\section*{At what dose does image reversal have more contrast than positive tone?}

I have an imidazole-doped g-line resist of diazonaphthoquinone (DNQ) and novolac. After the patterned exposure I can develop it directly, for a positive image. Or I can bake it so that the imidazole catalyses decarboxylation of the photogenerated acid, flood-expose it, and then develop, for a reversed image.

Suppose both routes get the same patterned dose. Above which dose does the dissolution rate respond more steeply in the reversal route? Is there a model small enough to solve by hand that shows where the threshold comes from?

\section*{Answer}

\textbf{Reversal is steeper when $CE>\ln 2$}, that is, once the patterned exposure has converted more than half of the DNQ. Here $E$ is the local patterned dose (energy per area) and $C$ is the exposure constant in $dM/dE=-CM$, with $M$ the unconverted fraction of DNQ. Two DNQ sites suffice to show it.

\subsection*{The model}

Take a resist cell with two independent DNQ sites. Each site is in one of three states: $D$ (intact DNQ), $A$ (carboxylic acid) or $N$ (decarboxylated product). The premises are:
\begin{itemize}
\item Patterned exposure turns $D$ into $A$ with probability $C\,dE$ in a dose step $dE$. All sites start as $D$.
\item The reversal bake turns every $A$ into $N$ and leaves $D$ intact.
\item The flood exposure turns every remaining $D$ into $A$ and leaves $N$ unchanged.
\item A cell dissolves at rate $R_0$ if both its sites are $A$, and otherwise not at all. The resist rate $R$ is the average over many cells.
\end{itemize}
The last premise gives $R=R_0a^2$, where $a$ is the probability that a site is acid at development. This is the power law $R\propto[\text{acid}]^n$ with $n=2$. One site would give $n=1$, so two sites are the smallest cell of this kind with a nonlinear rate.

\subsection*{Solving it}

Write $x=CE$ and order the cell states as $(DD,DA,AD,AA)$. During the patterned exposure their probabilities obey
\begin{equation}
\frac{d\mathbf p}{dx}=
\begin{pmatrix}
-2&0&0&0\\
1&-1&0&0\\
1&0&-1&0\\
0&1&1&0
\end{pmatrix}\mathbf p,
\qquad
\mathbf p(0)=\begin{pmatrix}1\\0\\0\\0\end{pmatrix}.
\end{equation}
The first row gives $p_{DD}=e^{-2x}$. Inserting this in the next two rows gives $p_{DA}=p_{AD}=e^{-x}(1-e^{-x})$, and normalisation gives $p_{AA}=(1-e^{-x})^2$.

In positive tone, the cells that dissolve are those in $AA$ after the patterned exposure. In reversal, they are those that were in $DD$, because the bake removes the first acid and the flood converts what is left. Hence
\begin{equation}
R_+=R_0\,(1-e^{-x})^2,\qquad R_-=R_0\,e^{-2x}.
\end{equation}

Define the contrast as $\gamma=|d\ln R/d\ln E|$. At a feature edge with position $s$, the chain rule gives $|d\ln R/ds|=\gamma\,|d\ln E/ds|$, so $\gamma$ is the factor by which the resist multiplies the relative dose gradient. Since $d\ln E=dx/x$ at fixed $C$,
\begin{equation}
\gamma_+=\frac{2x}{e^{x}-1},\qquad \gamma_-=2x,
\qquad \frac{\gamma_-}{\gamma_+}=e^{x}-1.
\end{equation}
The signed slope is positive for $R_+$ and negative for $R_-$, which is the reversal of tone. The ratio exceeds 1 when $e^x>2$, so the threshold dose is
\begin{equation}
E_\times=\frac{\ln 2}{C}.
\end{equation}

\subsection*{With numbers}

For an assumed $C=0.015\ \mathrm{cm^2/mJ}$, the threshold is $E_\times=46.2\ \mathrm{mJ/cm^2}$. Here are the two-site results below, at and above it:

\begin{center}
\begin{tabular}{cccccc}
$E$ ($\mathrm{mJ/cm^2}$) & $CE$ & $R_+/R_0$ & $R_-/R_0$ & $\gamma_+$ & $\gamma_-$\\
\hline
20 & 0.300 & 0.0672 & 0.549 & 1.71 & 0.600\\
46.2 & 0.693 & 0.250 & 0.250 & 1.39 & 1.39\\
100 & 1.50 & 0.604 & 0.0498 & 0.862 & 3
\end{tabular}
\end{center}

At the threshold the two rates coincide as well as the two contrasts: half the sites are $A$ and half are $D$, so exchanging their roles changes nothing. Above it, the steeper reversal response comes with a rate below $R_0/4$.

The contrast falls with dose in positive tone and rises in reversal, and the two curves cross at $E_\times=46.2\ \mathrm{mJ/cm^2}$. Plotted are the two-site $\gamma_+$ and $\gamma_-$ against the patterned dose $E$, with $C=0.015\ \mathrm{cm^2/mJ}$ held fixed.

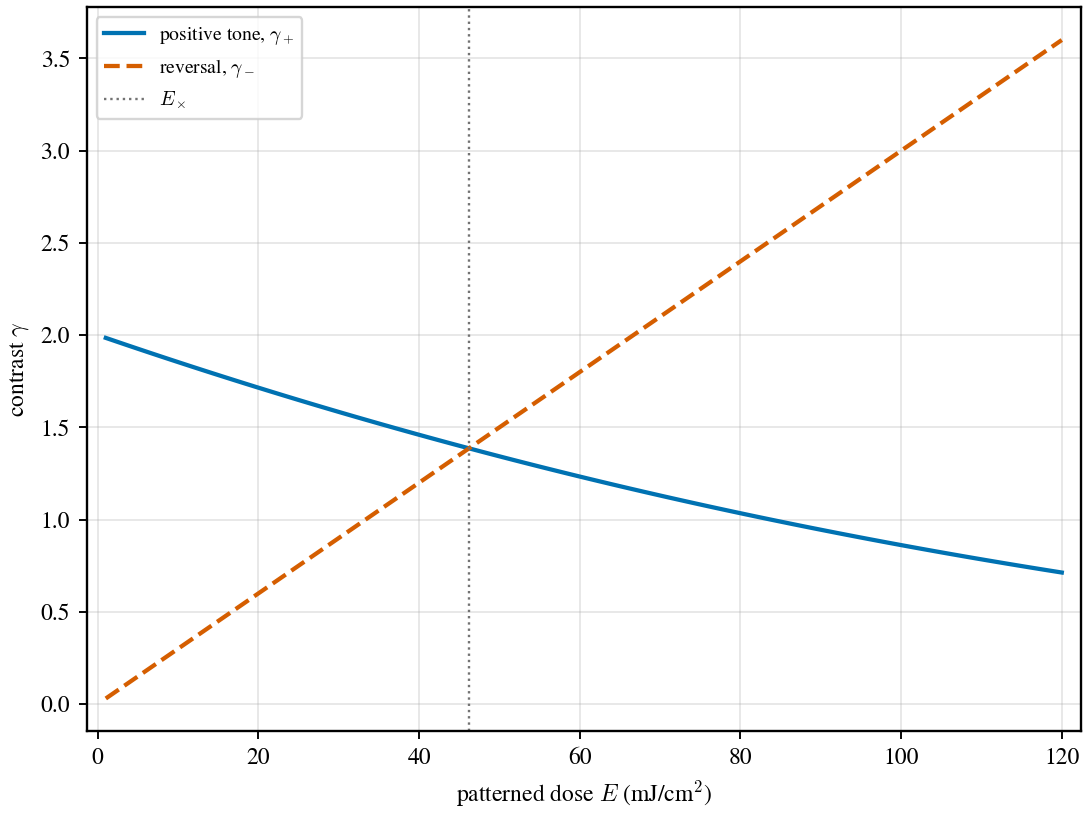

\subsection*{Comparison with the general statement}

Now let $R=R_0a^n$ with any $n>0$, the same in both routes. The acid fraction is $1-M$ in positive tone and $M$ in reversal. Therefore
\begin{equation}
\gamma_+=\frac{n}{1-M}\left|\frac{dM}{d\ln E}\right|,
\qquad
\gamma_-=\frac{n}{M}\left|\frac{dM}{d\ln E}\right|.
\end{equation}
Both routes see the same change in $M$, but reversal divides it by the smaller fraction once $M<1/2$. With $M=e^{-CE}$ this becomes
\begin{equation}
\gamma_+=\frac{nCE}{e^{CE}-1},\qquad \gamma_-=nCE .
\end{equation}
Setting $n=2$ recovers the two-site result. The exponent cancels from $\gamma_-/\gamma_+$, so the two-site cell has the same threshold as the general law. At that threshold both contrasts equal $n\ln 2$ and both rates equal $2^{-n}R_0$.

\subsection*{If each route may use its own dose}

The threshold $\ln 2$ compares the routes at equal dose. Because $e^x-1>x$ for $x>0$, positive tone has $\gamma_+<n$ at every nonzero dose, and $\gamma_+$ tends to $n$ as $E\to0$. Reversal reaches $\gamma_-=n$ at $CE=1$. So from $E=1/C$ upward, which is 66.7 $\mathrm{mJ/cm^2}$ in the numerical model, reversal beats positive tone at whatever dose the latter is run.

\subsection*{If the bake leaves some acid behind}

The model also shows what complete decarboxylation contributes. Let each $A$ survive the bake independently with probability $r$, and keep the other premises. The acid fraction after the flood is then $e^{-x}+r(1-e^{-x})$, and
\begin{equation}
\gamma_-=\frac{n x(1-r)}{1+r(e^x-1)} .
\end{equation}
The condition $\gamma_->\gamma_+$ at equal dose reduces to $(1-2r)(e^x-1)>1$. For $r<1/2$ this means
\begin{equation}
CE>\ln\frac{2(1-r)}{1-2r},
\end{equation}
which returns to $\ln 2$ at $r=0$. For $r\ge 1/2$ the left side of the condition is not positive, and reversal is less steep at every nonzero dose. With an assumed $r=0.1$, the threshold in the numerical model moves from 46.2 to 54.1 $\mathrm{mJ/cm^2}$.